# How the crystal–melt interface responds: amplitude theory for hard spheres

A flat interface separates a face-centred cubic (fcc) crystal of hard spheres from its melt at coexistence. We derive its free energy per area $\gamma$ and its width $\xi$, then change one condition at a time. At each **Predict**, decide on an answer before reading on.

## The cost of a density wave

The spheres have diameter $\sigma$, number density $\rho_0$ and packing fraction $\eta=\pi\rho_0\sigma^3/6$. The $z$ axis, with unit vector $\mathbf n$, is normal to the interface and points into the crystal. The mean density is taken to be $\rho_0$ on both sides. Crystalline order is described by a *star*, a set of $N$ reciprocal lattice vectors $\mathbf G$ of length $G$ related by cubic symmetry, which share one real amplitude:

$$\rho(\mathbf x)=\rho_0\Big[1+A(z)\sum_{\mathbf G}e^{i\mathbf G\cdot\mathbf x}\Big].$$

The amplitude is $0$ in the liquid and $A_s$ in the crystal. To second order, density functional theory assigns to each term $\rho_0u_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}$ the excess grand potential per volume $\tfrac12\rho_0k_BT\,w(k)|u_{\mathbf k}|^2$, with the stiffness

$$w(k)=\frac1{S(k)}=1-\rho_0\hat c(k).$$

Here $S$ is the structure factor of the liquid and $\hat c$ is the Fourier transform of its direct correlation function. Primes denote derivatives with respect to $k$.

**Predict.** If $G$ lies at a peak of $S$, which waves resist a variation of $A$ along $z$: those parallel to $\mathbf n$ or those perpendicular to it?

A Fourier component $e^{iqz}$ of $A$ shifts $\mathbf G$ to $\mathbf G+q\mathbf n$. With $\mu=\mathbf G\cdot\mathbf n/G$, the new length is $G+q\mu+q^2(1-\mu^2)/(2G)$ to second order. We take $A$ to vary slowly, so that different $\mathbf G$ contribute independently and the expansion stops at $q^2$. Terms odd in $q$ cancel between $\mathbf G$ and $-\mathbf G$. With $M=\sum_{\mathbf G}\mu^2$,

$$\sum_{\mathbf G}w(|\mathbf G+q\mathbf n|)=Nw(G)+q^2\Big[\frac M2w''(G)+\frac{N-M}{2G}w'(G)\Big].$$

The factor $q^2$ turns $A^2$ into $(dA/dz)^2$, so the cost is $\tfrac12rA^2+\tfrac12K(dA/dz)^2$ with

$$r=\rho_0k_BT\,Nw(G),\qquad K=\rho_0k_BT\Big[\frac M2w''(G)+\frac{N-M}{2G}w'(G)\Big].\tag{1}$$

At a peak of $S$ we have $w'=0$ and $w''=-\rho_0\hat c''>0$. Each wave then contributes to $K$ in proportion to $\mu^2$: parallel waves resist most, and perpendicular waves contribute nothing at this order.

## Profile and interfacial free energy

Coexistence requires a second minimum, at $A_s$, as deep as the one at $0$. As a further premise we take the polynomial of lowest degree that has both minima and the curvature $r$ at $A=0$, and we hold $K$ constant:

$$f=\frac r2A^2\Big(1-\frac A{A_s}\Big)^2+\frac K2\Big(\frac{dA}{dz}\Big)^2.\tag{2}$$

The profile minimises $\gamma=\int f\,dz$. The first integral of the Euler–Lagrange equation says that the difference of the two terms in (2) is constant, and the constant is zero because both vanish far from the interface. Hence $dA/dz=\sqrt{r/K}\,A(1-A/A_s)$, and with the midpoint at $z=0$,

$$A=\frac{A_s}2\Big[1+\tanh\frac z{2\xi}\Big],\qquad \xi=\sqrt{\frac Kr}.\tag{3}$$

Since the two terms are equal,

$$\gamma=\int K\Big(\frac{dA}{dz}\Big)^2dz=\sqrt{Kr}\int_0^{A_s}A\Big(1-\frac A{A_s}\Big)dA=\frac{\sqrt{Kr}\,A_s^2}6.\tag{4}$$

**Predict.** Both $r$ and $K$ raise $\gamma$. Why do they move the width in opposite directions?

Insert the shape (3) with a trial width $\ell$ into (2). The integral is $(A_s^2/12)(r\ell+K/\ell)$. The first term charges for material between the two minima and favours a thin layer. The second charges for steepness and favours a thick one. Their sum is least at $\ell=\xi$. For small changes, (3) and (4) give

$$\delta\ln\gamma=\tfrac12\delta\ln r+\tfrac12\delta\ln K+2\,\delta\ln A_s,\qquad \delta\ln\xi=\tfrac12\delta\ln K-\tfrac12\delta\ln r.\tag{5}$$

## The reference state

For a cube edge $a$, the first star of the fcc crystal consists of the eight vectors $(2\pi/a)(\pm1,\pm1,\pm1)$. We place their length $G_1$ at the first peak of $S$ and take $\mathbf n$ along a cube axis, so that $\mu^2=1/3$ and $M=8/3$. With $S_1=S(G_1)$ and $w_1''=w''(G_1)$, equation (1) gives $r=8\rho_0k_BT/S_1$ and $K=\tfrac43\rho_0k_BT\,w_1''$. Therefore

$$\xi=\sqrt{\frac{S_1w_1''}6},\qquad \gamma=\frac43\rho_0k_BT\,A_s^2\sqrt{\frac{w_1''}{6S_1}}.\tag{6}$$

For the liquid we adopt the Percus–Yevick solution,

$$w(k)=1+24\eta\int_0^1t^2\Big(\lambda_1-6\eta\lambda_2t+\frac\eta2\lambda_1t^3\Big)\frac{\sin k\sigma t}{k\sigma t}\,dt,$$

with $\lambda_1=(1+2\eta)^2/(1-\eta)^4$ and $\lambda_2=(1+\eta/2)^2/(1-\eta)^4$.

For the crystal we take Gaussian density peaks with mean square displacement $L^2d^2$, where $d=a/\sqrt2$ is the neighbour distance and $L$ is the Lindemann ratio. Their Fourier amplitude is $\exp(-G^2L^2d^2/6)$. Since $G_1^2d^2=6\pi^2$,

$$A_s=e^{-\pi^2L^2}.\tag{7}$$

The model's assumed parameters are $\eta$ = 0.49 at coexistence and $L$ = 0.13. They give $G_1\sigma$ = 6.97, $S_1$ = 3.07, $w_1''/\sigma^2$ = 1.81 and $A_s$ = 0.846. From (6), the model has $\xi$ = 0.963 $\sigma$ and $\gamma$ = 0.281 $k_BT/\sigma^2$.

As a given value for comparison we take $\gamma_{\rm ref}$ = 0.6 $k_BT/\sigma^2$. The reference state reaches 47% of it. Each change below starts from this state.

## Change 1: temperature or diameter

Let the spheres model a molten wiring metal, with assumed values $\sigma$ = 0.25 nm and $T$ = 1400 K. This model has $\gamma$ = 86.8 mJ/m² and $\xi$ = 0.241 nm.

**Predict.** The temperature rises to 1500 K while the pressure maintains coexistence. Does the interface become cheaper or wider? What if the diameter grows to 0.26 nm instead, at the same $\eta$?

**Reasoning.** The Boltzmann factor of a hard-sphere configuration is $0$ or $1$ at any temperature, so $\eta$, $S$ and $L$ stay fixed along coexistence. Both $r$ and $K$ are proportional to $T$. By (5), $\gamma$ rises in proportion to $T$ and $\xi$ stays the same. For the diameter, $\rho_0\propto\sigma^{-3}$ and $w_1''\propto\sigma^2$ give $r\propto\sigma^{-3}$ and $K\propto\sigma^{-1}$. Thus $\gamma\propto\sigma^{-2}$ and $\xi\propto\sigma$, and the linear estimate is a fall of 8.0% in $\gamma$.

**Calculation.** Heating gives 93.0 mJ/m², a rise of 7.1%. The larger diameter gives 80.2 mJ/m², a fall of 7.5%, and a width larger by 4.0%. Neither change alters $\gamma\sigma^2/k_BT$, so neither alters the ratio to $\gamma_{\rm ref}$.

## Change 2: orientation

**Predict.** The interface is turned from a (100) face to a (111) face, so that two waves of the star lie along the normal. Does $\gamma$ rise?

**Reasoning.** Orientation enters (1) through $M$. Two waves gain weight, but the other six turn towards the interface plane and lose weight. The sum $M$ is a quadratic form in $\mathbf n$, and a quadratic form with cubic symmetry is a multiple of $|\mathbf n|^2$. The gains and losses must cancel.

**Calculation.** Each wave has $\mu=(\pm n_x\pm n_y\pm n_z)/\sqrt3$. On (111), two waves have $\mu^2=1$ and six have $\mu^2=1/9$, which sum to $8/3$. On (110), four have $\mu^2=2/3$ and four have $\mu^2=0$, which again sum to $8/3$. With one shared amplitude and the expansion stopped at $q^2$, both $\gamma$ and $\xi$ are independent of orientation.

## Change 3: larger vibrations in the crystal

**Predict.** The Lindemann ratio rises to 0.15 and the liquid is unchanged. Which of $\gamma$ and $\xi$ responds?

**Reasoning.** Broader density peaks have a smaller Fourier amplitude, so the crystal differs less from the liquid and $\gamma$ falls. The coefficients $r$ and $K$ belong to the liquid, so $\xi$ stays fixed. Equations (5) and (7) give $\delta\ln\gamma=-4\pi^2L\,\delta L$, an estimated fall of 10.3%.

**Calculation.** The amplitude drops to 0.801, and $\gamma$ to 0.251 $k_BT/\sigma^2$, a fall of 10.5%. In the opposite direction, $L\to0$ gives $A_s=1$ and $\gamma$ = 0.392 $k_BT/\sigma^2$. This upper bound lies below $\gamma_{\rm ref}$, so no choice of $L$ reaches the comparison value.

## Change 4: a taller peak at fixed curvature

**Predict.** A constant is subtracted from $w(k)$ so that $S_1$ grows by a factor of 1.2, with $G_1$ and $w_1''$ unchanged. What happens to the interface?

**Reasoning.** A taller peak means that the liquid forms waves of length $2\pi/G_1$ at lower cost. The coefficient $r$ falls while $K$ stays fixed, so the layer spreads and becomes cheaper. By (5), $\gamma$ should fall and $\xi$ should rise, each by half the relative change of $S_1$, or 10.0%.

**Calculation.** Equation (6) gives a fall of 8.7% in $\gamma$ and a rise of 9.5% in $\xi$. Reaching $\gamma_{\rm ref}$ by this route would require lowering $S_1$ to 0.67, which is below the ideal-gas value $S=1$.

## Change 5: a denser liquid

**Predict.** Coexistence is placed at $\eta$ = 0.50, with $T$, $\sigma$ and $L$ unchanged and $G_1$ following the peak. The peak height rises to 3.24. Does $\gamma$ fall, as in Change 4?

**Reasoning.** Now the density and the curvature change as well. The parabola $w=1/S_1+\tfrac12w_1''(k-G_1)^2$ corresponds to a Lorentzian peak of $S$, with half-width $\kappa=\sqrt{2/(S_1w_1'')}$ and area $P=\pi S_1\kappa$. In these variables (6) reads

$$\xi=\frac1{\sqrt3\,\kappa},\qquad \gamma=\frac{4\pi}{3\sqrt3}\,\frac{\rho_0k_BT\,A_s^2}{P}.\tag{8}$$

The peak thus enters $\gamma$ through its area. As a trial premise, let it become taller and narrower at fixed area. Then $\gamma$ follows $\rho_0$ and rises by 2.0%, while $\xi$ follows $S_1$ and rises by 5.7%.

**Calculation.** The Percus–Yevick half-width $\kappa\sigma$ falls from 0.600 to 0.563, and the area shrinks by 0.7%. Hence $\gamma$ rises by 2.8%, to 0.288 $k_BT/\sigma^2$, and $\xi$ rises by 6.4%. Using the peak height alone would have predicted a fall of 2.7% in $\gamma$, which has the wrong sign.

## Change 6: a second star

Add the six vectors $(4\pi/a)(\pm1,0,0)$ and their permutations. They have length $G_2=2G_1/\sqrt3$ and $M=2$. Their crystal amplitude is $A_2=\exp(-4\pi^2L^2/3)$, because $G_2^2d^2=8\pi^2$. We require both stars to follow one profile $\phi(z)$, with amplitudes $A_s\phi$ and $A_2\phi$, in a double well of the form (2) with minima at $\phi=0$ and $\phi=1$.

**Predict.** These waves lie off the peak of $S$. Do they matter less than those of the first star?

**Reasoning.** The second-order costs add. With $r_2$ and $K_2$ from (1) at $G_2$, put $\bar r=rA_s^2+r_2A_2^2$ and $\bar K=KA_s^2+K_2A_2^2$. For $\bar K>0$, the steps that led to (3) and (4) give

$$\gamma=\frac16\sqrt{\bar K\bar r},\qquad \xi=\sqrt{\bar K/\bar r}.\tag{9}$$

A wave off the peak is stiffer, so it adds more to $\bar r$ at equal amplitude. For an estimate, give the new waves the flat ideal-gas stiffness $w=1$, so that $K_2=0$, and set $A_2=A_s$. Then $\bar r$ grows by the factor $1+\tfrac34S_1$. The free energy should be multiplied, and the width divided, by its square root, 1.82.

**Calculation.** The Percus–Yevick stiffness is $w(G_2)$ = 0.982, and $A_2$ = 0.801. The second star multiplies $\bar r$ by 3.02 and $\bar K$ by 1.07, so it supplies more than half of $\bar r$. By (9), $\gamma$ grows by a factor of 1.80 to 0.505 $k_BT/\sigma^2$, and $\xi$ shrinks to 0.573 $\sigma$. The model now reaches 84% of $\gamma_{\rm ref}$.

The interfacial free energy $\gamma$ is plotted against the Lindemann ratio $L$ for one star, from (6), and for two stars, from (9), with the liquid held at $\eta$ = 0.49. Both curves fall as the density peaks broaden, and the one-star curve stays below $\gamma_{\rm ref}$ even at $L=0$. The two-star curve reaches $\gamma_{\rm ref}$, but only at $L$ = 0.095, well below the assumed 0.13.

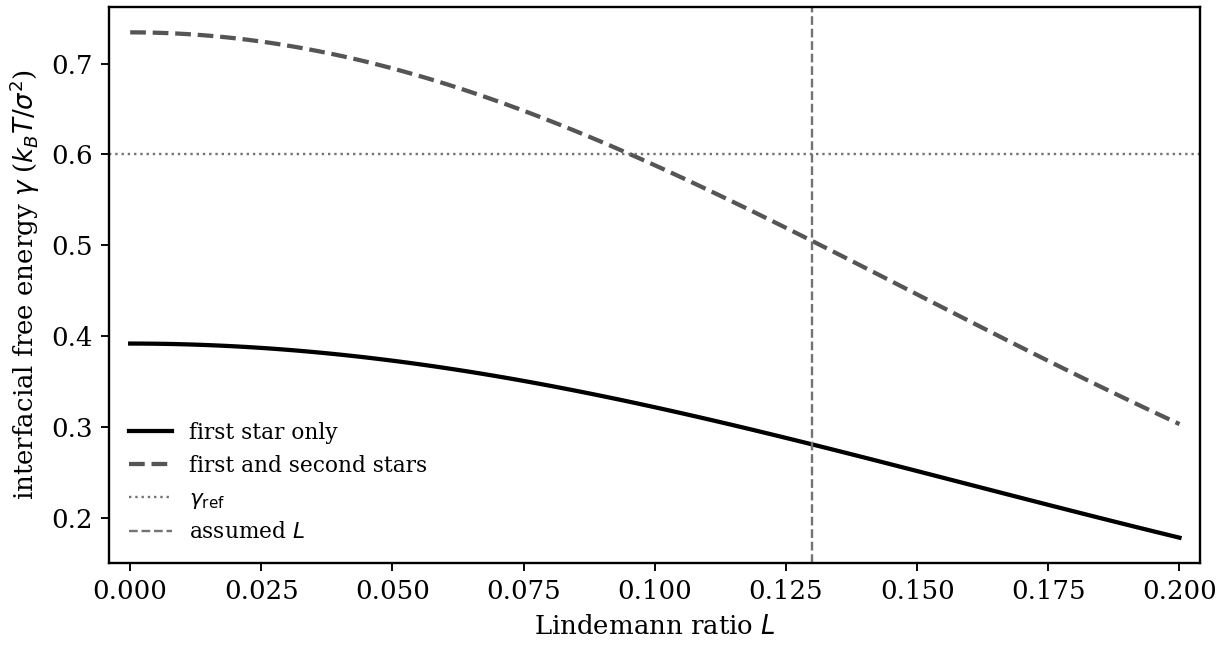

## The responses side by side

| Change | Change of $\gamma$ (%) | Change of $\xi$ (%) |
|---|---|---|
| $T$ from 1400 to 1500 K | +7.1 | 0 |
| $\sigma$ from 0.25 to 0.26 nm | −7.5 | +4.0 |
| (100) to (111) or (110) | 0 | 0 |
| $L$ from 0.13 to 0.15 | −10.5 | 0 |
| $S_1$ times 1.2 at fixed $w_1''$ | −8.7 | +9.5 |
| $\eta$ from 0.49 to 0.50 | +2.8 | +6.4 |
| Second star added | +79.9 | −40.5 |

The second star produces the largest of these changes in $\gamma$, and it still leaves $\gamma$ below $\gamma_{\rm ref}$. The results hold under the premises used: a Percus–Yevick liquid, a uniform mean density, $G_1$ at the peak of $S$, Gaussian density peaks in the crystal, a gradient expansion stopped at $q^2$, and one shared profile in the quartic double well.